# Binary electrolyte: comments on the three transport properties

> **Statement.** A salt of concentration $c$ splits completely into $\nu_+$ cations (charge number $z_+>0$) and $\nu_-$ anions ($z_-<0$) in a single solvent, species 0. At uniform temperature and pressure,
>
> $$N_+=-\frac{\nu_+\mathscr D}{\nu RT}\frac{c_T}{c_0}\,c\,\nabla\mu_e+\frac{t_+^0\,i}{z_+F}+c_+v_0,$$
>
> $$\mathscr D=\frac{D_{0+}D_{0-}(z_+-z_-)}{z_+D_{0+}-z_-D_{0-}},\qquad t_+^0=\frac{z_+D_{0+}}{z_+D_{0+}-z_-D_{0-}},$$
>
> $$\frac1\kappa=-\frac{RT}{c_Tz_+z_-F^2}\left[\frac1{D_{+-}}+\frac{c_0t_-^0}{c_+D_{0-}}\right].$$

Here $c_\pm=\nu_\pm c$, $\nu=\nu_++\nu_-$, $c_T=c_0+c_++c_-$ and $t_-^0=1-t_+^0$. The solution is electroneutral, so $z_+\nu_++z_-\nu_-=0$. The $\mu_\pm$ are electrochemical potentials per mole, and $\mu_e=\nu_+\mu_++\nu_-\mu_-$. Fluxes are $N_j=c_jv_j$, and $i=F(z_+N_++z_-N_-)$.

**Comment 1, on what is inverted.** The starting point is the Stefan–Maxwell force balance

$$c_j\nabla\mu_j=\sum_k K_{jk}(v_k-v_j),\qquad K_{jk}=K_{kj}=\frac{RT\,c_jc_k}{c_TD_{jk}}.$$

It gives forces in terms of velocities; the statement gives a flux in terms of forces and current. The solvent's balance is minus the sum of the two ionic balances, in agreement with the Gibbs–Duhem equation. Two independent equations remain, for $u_\pm=v_\pm-v_0$.

**Comment 2, on the smallest model.** Three species have three pairs, hence three coefficients $D_{jk}$. Take one spatial direction and a symmetric salt, $z_+=-z_-=z$ and $\nu_\pm=1$, so that $c_+=c_-=c$. The balances become

$$c\begin{pmatrix}\nabla\mu_+\\ \nabla\mu_-\end{pmatrix}=-\begin{pmatrix}K_{0+}+K_{+-}&-K_{+-}\\-K_{+-}&K_{0-}+K_{+-}\end{pmatrix}\begin{pmatrix}u_+\\u_-\end{pmatrix}.$$

Adding the rows cancels the drag between the ions; the current supplies the second equation:

$$K_{0+}u_++K_{0-}u_-=-c\,\nabla\mu_e,\qquad u_+-u_-=\frac{i}{zFc}.$$

Eliminating $u_-$ gives

$$N_+=-\frac{c^2\,\nabla\mu_e}{K_{0+}+K_{0-}}+\frac{K_{0-}}{K_{0+}+K_{0-}}\frac{i}{zF}+c\,v_0.$$

Comparison with the statement yields

$$\mathscr D=\frac{2D_{0+}D_{0-}}{D_{0+}+D_{0-}},\qquad t_+^0=\frac{D_{0+}}{D_{0+}+D_{0-}}.$$

The coefficient $D_{+-}$ is absent from both because the row sum removed it.

**Comment 3, on the conductivity.** Define $\kappa$ by $i=-\kappa\nabla\Phi$ at uniform composition, where $\nabla\mu_\pm=\pm zF\nabla\Phi$ and $\nabla\mu_e=0$. Then $u_+=t_+^0\,i/(zFc)$, and the first row gives

$$\frac1\kappa=\frac{1}{(zFc)^2}\left[K_{+-}+\frac{K_{0+}K_{0-}}{K_{0+}+K_{0-}}\right]=\frac{RT}{c_Tz^2F^2}\left[\frac1{D_{+-}}+\frac{c_0}{c\,(D_{0+}+D_{0-})}\right].$$

This is the general formula, since $t_-^0/D_{0-}=1/(D_{0+}+D_{0-})$ for the symmetric salt. Drag between the ions and drag on the solvent add as resistivities.

**Comment 4, with numbers.** Consider a model copper-plating bath: fully dissociated CuSO₄ in water, $z=2$, at 300 K and $c=$ 500 mol/m³. The assumed parameters are $c_0=$ 55000 mol/m³, $D_{0+}=$ 6 × 10⁻¹⁰ m²/s, $D_{0-}=$ 9 × 10⁻¹⁰ m²/s and $D_{+-}=$ 2 × 10⁻¹¹ m²/s. They give

- $\mathscr D=$ 7.20 × 10⁻¹⁰ m²/s,
- $t_+^0=$ 0.400,
- $\kappa=$ 6.78 S/m.

Ion–ion drag supplies 40.5 percent of the model's resistivity.

Now prescribe $\nabla\mu_+=$ -1.2 × 10⁷ J/(mol m), $\nabla\mu_-=$ 2 × 10⁶ J/(mol m) and $v_0=$ 10⁻⁶ m/s. Inverting the matrix gives $u_+=$ 2.34 × 10⁻⁶ m/s, $u_-=$ 1.59 × 10⁻⁷ m/s and $i=$ 211 A/m². The cation flux follows in two ways:

| Contribution to $N_+$ | Value in mol/(m² s) |
|---|---|
| General statement: $\nabla\mu_e$ term | 7.35 × 10⁻⁴ |
| General statement: current term | 4.37 × 10⁻⁴ |
| General statement: solvent motion | 5.00 × 10⁻⁴ |
| Sum of the three terms | 0.00167 |
| Matrix inversion, $c(u_++v_0)$ | 0.00167 |

**Comment 5, on the word "transference".** In the solvent's frame the cations carry the fraction $zFcu_+/i=$ 1.07 of this current, which exceeds one and differs from $t_+^0$. The difference is the $\nabla\mu_e$ term. The number $t_+^0$ is the cation's share of the current, in the solvent's frame, when $\nabla\mu_e=0$.

**Comment 6, on unequal charges.** The row sum is unchanged. Electroneutrality gives $i=Fz_+c_+(u_+-u_-)$ and

$$\nu_+=\frac{-z_-\nu}{z_+-z_-},\qquad \nu_-=\frac{z_+\nu}{z_+-z_-}.$$

Therefore

$$K_{0+}+K_{0-}=\frac{RTc_0c}{c_T}\left(\frac{\nu_+}{D_{0+}}+\frac{\nu_-}{D_{0-}}\right)=\frac{\nu RTc_0c}{c_T\mathscr D},\qquad t_+^0=\frac{K_{0-}}{K_{0+}+K_{0-}}.$$

Solving for $u_+$ as in Comment 2 gives the stated flux. In Comment 3, $zFc$ becomes $z_+Fc_+$; using $c_-/c_+=-z_+/z_-$ then gives the stated $1/\kappa$.

**Comment 7, on the way back.** Dividing $\mathscr D$ by $t_+^0$ or $t_-^0$ isolates one solvent coefficient at a time:

$$D_{0-}=\frac{z_+\mathscr D}{(z_+-z_-)t_+^0},\qquad D_{0+}=\frac{-z_-\mathscr D}{(z_+-z_-)t_-^0}.$$

The conductivity then fixes the third:

$$\frac1{D_{+-}}=-\frac{z_+z_-F^2c_T}{RT\kappa}-\frac{(z_+-z_-)c_0t_+^0t_-^0}{z_+c_+\mathscr D}.$$

For the model bath, this returns $D_{+-}=$ 2.00 × 10⁻¹¹ m²/s.

**Comment 8, on signs.** Multiply each ionic balance by $-u_\pm$ and add. The dissipated power per volume is

$$W=K_{0+}u_+^2+K_{0-}u_-^2+K_{+-}(u_+-u_-)^2.$$

Completing the square with the row sum gives

$$W=\frac{\mathscr D c_Tc}{\nu RTc_0}(\nabla\mu_e)^2+\frac{i^2}{\kappa}.$$

There is no cross term. With positive concentrations and temperature, $W>0$ for every nonzero pair $(\nabla\mu_e,i)$ requires $\mathscr D>0$ and $\kappa>0$. It does not require $D_{+-}>0$. In the model bath, with $c$, $c_0$ and both solvent coefficients held fixed, $1/D_{+-}$ vanishes at $\kappa=$ 11.4 S/m, and a larger finite $\kappa$ corresponds to a negative $D_{+-}$.

The step in Comment 8 from $W>0$ to the admissible sign of $D_{+-}$ is illustrated by plotting $1/D_{+-}$ against $\kappa$, at 300 K with $c=$ 500 mol/m³, $c_0=$ 55000 mol/m³, $D_{0+}=$ 6 × 10⁻¹⁰ m²/s and $D_{0-}=$ 9 × 10⁻¹⁰ m²/s held fixed. The curve falls smoothly through zero at $\kappa=$ 11.4 S/m, so $D_{+-}$ changes sign while $\kappa$ stays positive. The model bath lies on the positive side, at $\kappa=$ 6.78 S/m.

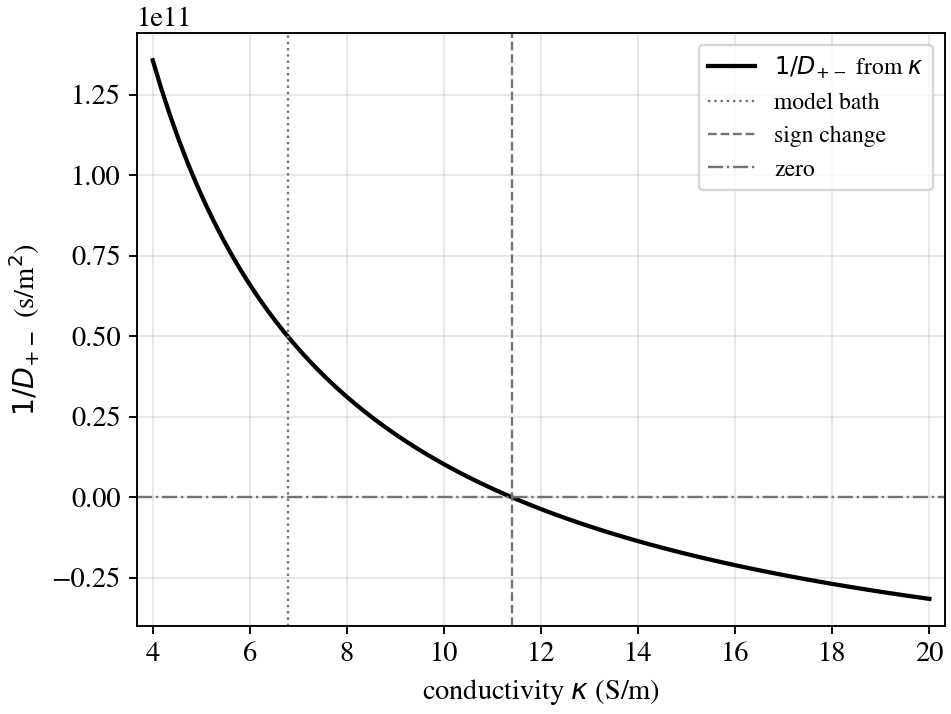

